Dear colleague,

The first calculation in this letter is wrong. It combines red and green readings of a polished tungsten mark whose two sensitivities are nearly equal, removes the asymmetry bias, and then claims a precision that this pair of colours cannot deliver.

Premises

Colour i, one of K, reports the position

xᵢ = x + a sᵢ + nᵢ.   (1)

Here x is the true position of the mark and a is its asymmetry, which I take as the height difference that polishing leaves between its two edges. Both are unknown and stay fixed while you measure. The sensitivity sᵢ is the known, signed, dimensionless shift of the reading per unit asymmetry. The noises nᵢ are independent from colour to colour and from repeat to repeat, with zero mean and a common standard deviation σ. An estimate x̂ is unbiased if its expectation equals x for every x and a. By its error I mean its standard deviation, σₓ.

For numbers I use a model mark with assumed parameters: σ = 0.3 nm, a = 2 nm and a red sensitivity s₁ = 0.5. You have a choice of two green bands, A with an assumed s₂ = 0.45 and B with an assumed s₂ = −0.3. All numerical results belong to this model and are not properties of tungsten.

The wrong attempt

Step 1. Multiply the green reading by s₁ and the red reading by s₂, and subtract. The asymmetry drops out, and for s₁ ≠ s₂ we obtain the unbiased estimate

x̂ = (s₁x₂ − s₂x₁)/(s₁ − s₂).   (2)

Step 2. This has the form w₁x₁ + w₂x₂, with w₁ = −s₂/(s₁ − s₂) and w₂ = s₁/(s₁ − s₂). The weights add to one.

Step 3 (wrong). So x̂ is an average of two independent readings and has the error σ/√2 for any pair. Choosing nearly equal sensitivities costs nothing.

Step 4. Choose green A, since its expected reading differs from the red one by just 0.100 nm, against 1.60 nm for green B.

Wrong answer: red and green A give an unbiased position with an error of 0.212 nm.

The symptom

Suppose you measure the same mark repeatedly and record the plain mean x̄ = (x₁ + x₂)/2 and the colour difference d = x₁ − x₂. Equation (2) rearranges to

x̂ = x̄ − g d,   with g = (s₁ + s₂)/[2(s₁ − s₂)].   (3)

By (1), x̄ has variance σ²/2 and d has variance 2σ². Their covariance is (σ² − σ²)/2 = 0, so their fluctuations cannot compensate each other, and x̂ has variance σ²/2 + 2g²σ².

With green A, g = 9.50. Each raw colour repeats to 0.3 nm, yet the corrected position scatters by 4.04 nm. Moreover, the covariance of x̂ with d is −2gσ², which gives a correlation coefficient −√2 gσ/σₓ = −0.9986. Plot the corrected position against the colour difference for these repeats, and the points will lie close to a line of slope −g, although the mark has not moved.

A limit gives the mistake away as well. If s₁ = s₂ = s ≠ 0, replacing x by x + sδ and a by a − δ leaves both readings unchanged for any length δ, so the readings cannot determine x. Step 3 nevertheless promises the same precision however closely we approach that case.

The faulty line

Steps 1 and 2 are right, and the fault is in step 3. Independent noises add through the squares of the weights. With w₁ + w₂ = 1,

σₓ² = σ²(w₁² + w₂²) = (σ²/2)[1 + (w₁ − w₂)²].

The value σ/√2 therefore requires equal weights. Cancelling the bias requires w₁s₁ + w₂s₂ = 0, which for sensitivities of the same sign forces one weight to be negative. With green A the weights are −9 for red and 10 for green.

Equation (2) is the intercept at s = 0 of the straight line through the points (s₁, x₁) and (s₂, x₂). With nearly equal sensitivities it extrapolates far from two closely spaced noisy points. The good agreement that step 4 prized is the defect itself: the expected difference a(s₁ − s₂) is the signal from which the asymmetry has to be inferred.

The mended derivation

For K colours define

m = (1/K) Σ sᵢ,   q = (1/K) Σ sᵢ²,   v = q − m².

Thus v is the population variance of the sensitivities, with divisor K, and I require v > 0. A linear estimate x̂ = Σ wᵢxᵢ has expectation x Σ wᵢ + a Σ wᵢsᵢ and variance σ² Σ wᵢ². It is unbiased if and only if

Σ wᵢ = 1 and Σ wᵢsᵢ = 0.   (4)

Since Σ (sᵢ − m) = 0 and Σ (sᵢ − m)sᵢ = Kv, both conditions are met by

wᵢ = 1/K − m(sᵢ − m)/(Kv).   (5)

Any other weights that obey (4) are wᵢ + uᵢ, with Σ uᵢ = 0 and Σ uᵢsᵢ = 0. The weights (5) are a constant plus a multiple of sᵢ, so Σ wᵢuᵢ = 0 and

Σ (wᵢ + uᵢ)² = Σ wᵢ² + Σ uᵢ².

Hence (5) gives the least variance. On squaring (5) and summing, the cross term vanishes and leaves Σ wᵢ² = 1/K + m²/(Kv). The result is

σₓ² = (σ²/K)(1 + m²/v) = σ²q/(Kv).   (6)

If the noise is also Gaussian, no nonlinear unbiased estimate does better. The log-likelihood is then −Σ (xᵢ − x − a sᵢ)²/(2σ²) plus a constant, and the Fisher matrix for (x, a) is K/σ² times the matrix with rows (1, m) and (m, q). The first diagonal element of its inverse is σ²q/(Kv), so (6) reaches the Cramér–Rao bound.

To see where the extra noise enters, write the estimate with weights (5) as x̂ = x̄ − mâ. Here x̄ is the mean of the K readings, and â = Σ (sᵢ − m)xᵢ/(Kv) is an unbiased estimate of a, uncorrelated with x̄, with error

σₐ = σ/√(Kv).   (7)

Equation (6) then reads σₓ² = σ²/K + m²σₐ². Step 3 kept the first term and lost the second, which is the cost of learning the asymmetry from the same readings.

For two colours, q = (s₁² + s₂²)/2 and v = (s₁ − s₂)²/4, so

σₓ = σ √(s₁² + s₂²)/|s₁ − s₂|.   (8)

The two conditions (4) now fix both weights. No other unbiased weighting of red and green A exists to rescue that pair.

The size of the error

For red with green A, equation (8) gives 4.04 nm where the attempt claimed 0.212 nm. The error was understated by the factor √(1 + m²/v) = 19.0. Averaging N independent repeats divides the variance by N, so you would need 362 repeats of the pair to reach the precision claimed for one.

For this mark the correction is worse than none. The plain mean x̄ has bias ma and mean square deviation σ²/K + m²a² from the true position. Compare this with σ²/K + m²σₐ²: for m ≠ 0, the correction lowers the mean square deviation if and only if |a| > σₐ. Green A has σₐ = 8.49 nm, above the model's asymmetry of 2 nm. Its plain mean has a bias of 0.950 nm and a root-mean-square deviation of 0.973 nm, and removing the bias makes that deviation 4.15 times larger.

With green B the weights are 0.375 for red and 0.625 for green. Both are positive, because s = 0 lies between the two sensitivities and (2) interpolates. Now σₐ = 0.530 nm is below the asymmetry, and the correction pays: the root-mean-square deviation falls from 0.292 nm for the plain mean to 0.219 nm.

For choosing a pair, (8) gives

σₓ² − σ² = 2σ²s₁s₂/(s₁ − s₂)².

The corrected position is therefore quieter than a single raw reading when the sensitivities have opposite signs, and noisier when they have the same sign. By (6), it reaches σ/√2 when s₂ = −s₁. For the model mark, take green B: it cancels the bias just as green A does, with an error smaller by a factor of 18.5.

The choice of a pair by (8) is shown in the plot, which follows σₓ and the root-mean-square deviation of the plain mean as s₂ varies, with s₁ = 0.5, σ = 0.3 nm and a = 2 nm held fixed. The error σₓ touches the value claimed in step 3 only at s₂ = −s₁, passes σ at s₂ = 0 and grows without bound as s₂ approaches s₁. The two curves cross where σₐ = |a|, at s₂ = 0.29, so green B lies on the side where the correction pays and green A on the side where it is worse than none.

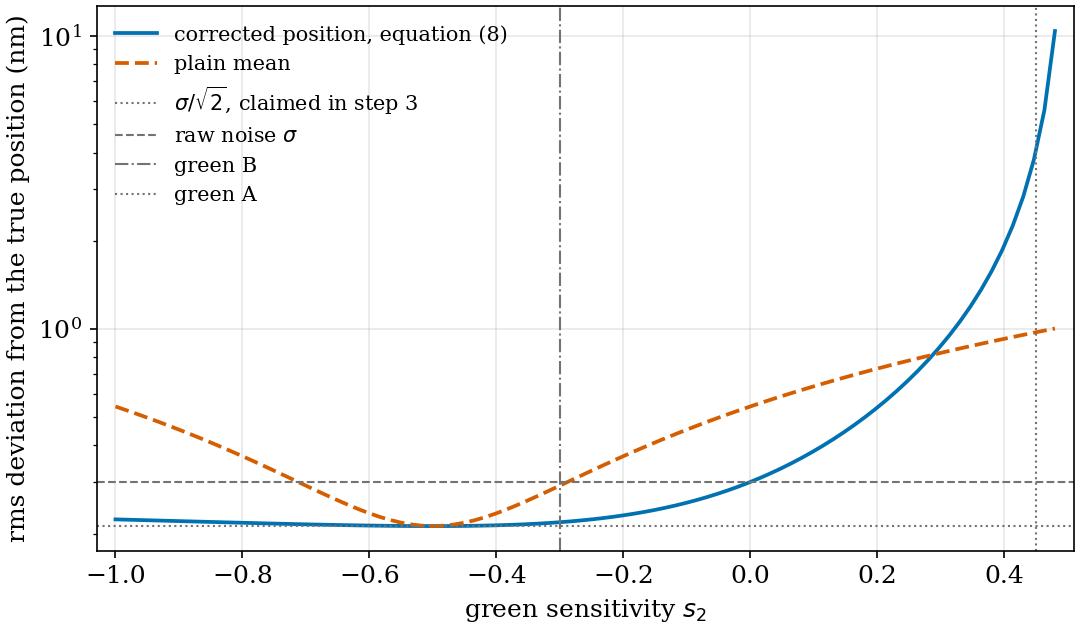

With best regards